\section*{Comments on the Pauli-forbidden nodeless ground state of an atom}

\paragraph{1. ``The spin-free Hamiltonian.''}
Energies are in hartree and lengths in bohr. A nucleus of charge $Z$ is fixed at the origin, and $N$ electrons move non-relativistically under
\begin{equation}
H=\sum_{i=1}^{N}\left(-\tfrac12\nabla_i^2-\frac{Z}{r_i}\right)+\sum_{i<j}\frac1{r_{ij}} .
\label{eq:H}
\end{equation}
First let $H$ act on all square-integrable functions of the $3N$ coordinates, with no symmetry imposed. By Kato's theorem it is self-adjoint and bounded below. Take $2\le N\le Z$. Zhislin's theorem then says that the lowest point $E_0$ of the spectrum is an isolated eigenvalue of finite multiplicity. The symmetrisation postulate enters in comment 5.

\paragraph{2. ``Replace $\psi$ by $|\psi|$.''}
Let $H\psi=E_0\psi$. Since $H$ has real coefficients, the real and imaginary parts of $\psi$ satisfy the same equation, so take $\psi$ real and normalised. Its energy, written with first derivatives, is
\begin{equation}
q(\psi)=\int\left(\tfrac12|\nabla\psi|^2+V\psi^2\right)d^{3N}r ,
\label{eq:q}
\end{equation}
where $V$ is the full Coulomb potential in (\ref{eq:H}). Almost everywhere $\nabla|\psi|=\operatorname{sgn}(\psi)\nabla\psi$, with $\nabla\psi=0$ almost everywhere on the set $\psi=0$. Hence $q(|\psi|)=q(\psi)=E_0$.

Why is $|\psi|$ an eigenfunction, given that it may have kinks? Because $H-E_0\ge0$ has a square root, and
\begin{equation}
0=q(|\psi|)-E_0=\left\|(H-E_0)^{1/2}|\psi|\right\|^2 .
\end{equation}
So $(H-E_0)^{1/2}|\psi|=0$. Applying the square root once more gives $H|\psi|=E_0|\psi|$.

\paragraph{3. ``It has no zeros.''}
So far $|\psi|\ge0$, and zeros remain possible. They are removed by the Feynman--Kac formula,
\begin{equation}
\left(e^{-tH}f\right)(x)=\mathbb E_x\!\left[\exp\left(-\int_0^tV(B_s)\,ds\right)f(B_t)\right],
\label{eq:FK}
\end{equation}
where $B_s$ is Brownian motion in $3N$ dimensions, started at $x$, with variance $s$ per coordinate. The formula holds if $\mathbb E_x\int_0^t|V(B_s)|\,ds$ tends to zero with $t$, uniformly in $x$. The Coulomb singularities have to be checked against this condition.

At time $s$ the position of one electron is $\mathbf a+\sqrt s\,\mathbf g$, with $\mathbf g$ a standard Gaussian vector. Averaging the inverse distance over the directions of $\mathbf g$ gives $1/\max(a,\sqrt s\,g)\le1/(\sqrt s\,g)$. Therefore
\begin{equation}
\mathbb E\,\frac1{|\mathbf a+\sqrt s\,\mathbf g|}\le\frac1{\sqrt s}\int_0^\infty\frac{4\pi g^2}{(2\pi)^{3/2}}\frac{e^{-g^2/2}}{g}\,dg=\sqrt{\frac{2}{\pi s}} .
\label{eq:gauss}
\end{equation}
A difference $\mathbf r_i-\mathbf r_j$ has variance $2s$ per coordinate, so $s$ is replaced by $2s$. Integration over time yields
\begin{equation}
\mathbb E_x\int_0^t|V(B_s)|\,ds\le2\sqrt{\frac{2t}{\pi}}\left[NZ+\frac{N(N-1)}{2\sqrt2}\right],
\end{equation}
which vanishes uniformly as $t\to0$. It also shows that the time integral of $V$ is finite with probability one, so the exponential in (\ref{eq:FK}) is strictly positive with probability one.

Now let $f\ge0$ be an eigenfunction for $E_0$, not identically zero. The density of $B_t$ is positive everywhere, so $f(B_t)>0$ with positive probability. Hence $f=e^{tE_0}e^{-tH}f$ is strictly positive at every point. In particular $|\psi|>0$.

\paragraph{4. ``It is unique, hence symmetric.''}
Write $\psi_\pm=(|\psi|\pm\psi)/2$. Both functions are non-negative, and each is either zero or an eigenfunction for $E_0$. If neither were zero, comment 3 would make both strictly positive, against $\psi_+\psi_-=0$. Thus each real ground eigenfunction has one sign throughout. Two linearly independent ones would yield an orthogonal pair, yet the overlap of two functions of fixed sign without zeros is not zero. So $E_0$ is non-degenerate, and its eigenfunction may be chosen as $\psi_0>0$.

Let $P$ permute the electron coordinates. It commutes with $H$ and preserves the norm, so $P\psi_0=c\,\psi_0$ with $|c|=1$. Both sides are positive functions up to the factor $c$, so $c=1$. The symmetry of $\psi_0$ is therefore derived: it was not imposed.

\paragraph{5. ``Forbidden for more than two electrons.''}
A symmetric spatial function is not forbidden by itself. The postulate demands antisymmetry under the joint exchange of position and spin. Let $\Psi(\mathbf r_1\sigma_1,\ldots,\mathbf r_N\sigma_N)$ be an antisymmetric state of energy $E_0$. For each fixed set of spin labels its spatial part is an eigenfunction of $H$ for $E_0$, hence a multiple of $\psi_0$:
\begin{equation}
\Psi=\psi_0(\mathbf r_1,\ldots,\mathbf r_N)\,\chi(\sigma_1,\ldots,\sigma_N).
\label{eq:factor}
\end{equation}
Since $\psi_0$ is symmetric, $\chi$ must change sign under each exchange of two spin labels.

For $N=2$ the singlet $\chi=(\uparrow\downarrow-\downarrow\uparrow)/\sqrt2$ does this. For $N\ge3$ there are two spin values for at least three labels, so two labels coincide. Exchanging them leaves $\chi$ unchanged and also reverses its sign, so $\chi=0$. The nodeless state is thus allowed for two electrons and forbidden for three or more.

Does the lowest electronic energy $E_{\rm F}$ then lie strictly higher, or could it approach $E_0$ from above? On the antisymmetric subspace the spectrum is part of the spectrum of $H$, in which $E_0$ is isolated. If $E_0$ belonged to the antisymmetric spectrum, it would be isolated there too and so an eigenvalue, which was just excluded. Therefore
\begin{equation}
E_{\rm F}>E_0\qquad(3\le N\le Z).
\label{eq:strict}
\end{equation}

\paragraph{6. ``Put all electrons in $1s$.''}
An explicit upper bound on $E_0$ comes from the positive, symmetric product
\begin{equation}
\Phi=\prod_{i=1}^{N}\varphi(r_i),\qquad \varphi(r)=\sqrt{\frac{\zeta^3}{\pi}}\,e^{-\zeta r},\qquad \zeta>0 .
\end{equation}
Each electron contributes the kinetic energy $\zeta^2/2$ and, from $\langle1/r\rangle=\zeta$, the nuclear attraction $-Z\zeta$. All factors being equal, symmetrisation adds no separate exchange term, and each of the $N(N-1)/2$ pairs contributes the same repulsion $J$.

To find $J$, take the electrostatic potential of the density $\varphi^2$. The charge inside radius $r$ acts from the centre and each outer shell contributes its charge over its radius:
\begin{equation}
v(r)=\frac1r\int_0^r4\zeta^3s^2e^{-2\zeta s}ds+\int_r^\infty4\zeta^3s\,e^{-2\zeta s}ds
=\frac{1-(1+\zeta r)e^{-2\zeta r}}{r}.
\label{eq:v}
\end{equation}
Averaging over the second electron gives
\begin{equation}
J=4\zeta^3\int_0^\infty r\left[e^{-2\zeta r}-(1+\zeta r)e^{-4\zeta r}\right]dr
=4\zeta\left(\frac14-\frac1{16}-\frac1{32}\right)=\frac58\,\zeta .
\end{equation}
The energy of the product is therefore
\begin{equation}
E(\zeta)=N\left[\frac{\zeta^2}{2}-\left(Z-\frac{5(N-1)}{16}\right)\zeta\right].
\end{equation}
The bracket is a parabola opening upwards, with its minimum at $\zeta_*=Z-5(N-1)/16$. This is positive because $N\le Z$. Hence
\begin{equation}
E_0\le E_{1s^N}=-\frac N2\left(Z-\frac{5(N-1)}{16}\right)^2 .
\label{eq:boson}
\end{equation}
This is a bound for the spin-free problem. For three or more electrons, antisymmetrising $\Phi$ times a spin function gives zero, so (\ref{eq:boson}) says nothing about electrons as an upper bound.

\paragraph{7. ``Without exclusion the energy goes as $Z^3$.''}
The trial energy alone bounds one side. The other side follows by dropping the positive repulsion, which leaves $N$ hydrogenic problems with lowest energy $-Z^2/2$ each. For a neutral atom, $N=Z$, the optimum is $\zeta_*=(11Z+5)/16>11Z/16$, and
\begin{equation}
-\frac12Z^3\le E_0\le-\frac12\left(\frac{11}{16}\right)^2Z^3 .
\label{eq:Z3}
\end{equation}

\paragraph{8. ``With exclusion it goes as $Z^{7/3}$.''}
Here $Z=N$ is a whole-number parameter of (\ref{eq:H}) that may grow without limit. Counting spin, hydrogenic shell $n$ holds $2n^2$ electrons of energy $-Z^2/(2n^2)$, so each full shell contributes $-Z^2$. The first $\nu$ shells hold
\begin{equation}
N_\nu=\sum_{n=1}^{\nu}2n^2=\frac{\nu(\nu+1)(2\nu+1)}3 .
\end{equation}
Choose $\nu$ so that $N_\nu\le Z<N_{\nu+1}$. Without repulsion, the $Z$ electrons have at least the energy of $\nu+1$ full shells, so $E_{\rm F}\ge-(\nu+1)Z^2$.

For the upper bound, fill $\nu$ shells with hydrogenic orbitals of adjustable charge $\zeta$. The kinetic energy is $\nu\zeta^2$, and $\langle1/r\rangle=\zeta/n^2$ gives the attraction $-2Z\zeta\nu$. The exchange energy lowers the total, so it may be dropped. The density $\rho$ of full shells is spherical, and $1/\max(r,r')\le1/r$, so the direct repulsion obeys
\begin{equation}
\frac12\iint\frac{\rho(r)\rho(r')}{\max(r,r')}\,d^3r\,d^3r'\le\frac{N_\nu}{2}\int\frac{\rho(r)}r\,d^3r=N_\nu\zeta\nu .
\end{equation}
The remaining $Z-N_\nu$ electrons are placed in ever wider packets, ever farther from the atom and from each other, with separations growing faster than widths. Their kinetic and Coulomb energies tend to zero. With $\zeta=Z-N_\nu/2$,
\begin{equation}
E_{\rm F}\le\nu\left[\zeta^2-(2Z-N_\nu)\zeta\right]=-\nu\left(Z-\frac{N_\nu}{2}\right)^2\le-\frac{\nu Z^2}{4}.
\end{equation}
Together,
\begin{equation}
-(\nu+1)Z^2\le E_{\rm F}\le-\tfrac14\nu Z^2,\qquad \frac{\nu}{(3Z/2)^{1/3}}\to1 .
\label{eq:Z73}
\end{equation}
So $|E_{\rm F}|$ grows as $Z^{7/3}$ up to bounded factors, and the ratio $E_0/E_{\rm F}$ grows as $Z^{2/3}$ in the same sense.

The bounds on $|E_0|$ climb away from those on $|E_{\rm F}|$ as $Z$ grows, and at the plotted shell closings from $Z=28$ on the two ranges no longer overlap. Plotted are the bounds (\ref{eq:Z3}) and (\ref{eq:Z73}) on the energy magnitudes, divided by $Z^2$, for neutral atoms with $N=Z$. Those on $|E_{\rm F}|$ are shown as points at the closed-shell values $Z=N_\nu$ only.

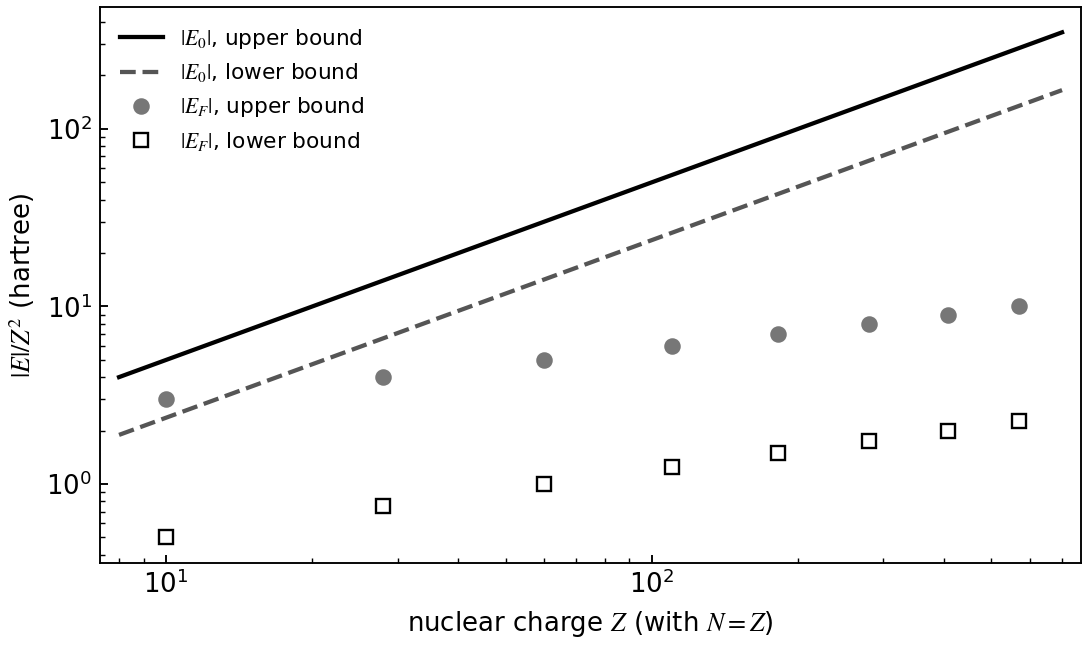

\paragraph{9. ``Compare with $1s^22s$.''}
For three electrons an allowed trial state is the determinant of $1s\!\uparrow$, $1s\!\downarrow$ and $2s\!\uparrow$, built from orthonormal hydrogenic orbitals of one common charge $\zeta$. Its one-electron energy is $\frac98\zeta^2-\frac94Z\zeta$. The three pairs give the repulsion $J+2J'-K$, because exchange acts between the two parallel spins alone.

With $x=\zeta r$ the radial density of $2s$ is $\frac12x^2(1-x/2)^2e^{-x}$. Averaging (\ref{eq:v}) over it gives
\begin{equation}
\frac{J'}\zeta=\int_0^\infty\frac x2\left(1-\frac x2\right)^2\left[e^{-x}-(1+x)e^{-3x}\right]dx
=\frac14-\left(\frac1{36}+\frac1{81}\right)=\frac{17}{3^4}.
\end{equation}
The exchange term is the self-repulsion of the overlap density $G(x)=\sqrt2\,x^2(1-x/2)e^{-3x/2}$. Its integral from $0$ to $x$ is $\frac{\sqrt2}{3}x^3e^{-3x/2}$, as differentiation confirms. Counting both orderings of the radii,
\begin{equation}
\frac K\zeta=2\int_0^\infty\frac{G(x)}x\,\frac{\sqrt2}{3}x^3e^{-3x/2}dx
=\frac43\int_0^\infty\left(x^4-\frac{x^5}2\right)e^{-3x}dx=\frac{16}{3^6}.
\end{equation}
Minimising over $\zeta$ gives
\begin{equation}
E_{\rm F}\le E_{1s^22s}=-\frac29\left(\frac94Z-w\right)^2,\qquad
w=\frac58+\frac{34}{3^4}-\frac{16}{3^6}.
\label{eq:det}
\end{equation}

\paragraph{10. ``For lithium.''}
Set $Z=3$ and $N=3$. The forbidden configuration $1s^3$ has $\zeta_*=2.375$, and (\ref{eq:boson}) gives −8.46 hartree. The allowed determinant (\ref{eq:det}) gives −7.29 hartree. The $1s^3$ value is lower by 1.17 hartree, or 31.9 eV.

Both values are upper bounds, on $E_0$ and on $E_{\rm F}$ respectively, so their difference is a difference of trial energies and not a bound on $E_{\rm F}-E_0$. Dropping the repulsion for electrons in $1s^22s$ gives the lower bound $E_{\rm F}\ge-\frac98Z^2$, which is −10.1 hartree and lies below the $1s^3$ value. These numerical bounds therefore do not order the two ground energies. The order $E_0<E_{\rm F}$ comes from (\ref{eq:strict}): the nodeless function has no antisymmetric spin partner for three electrons.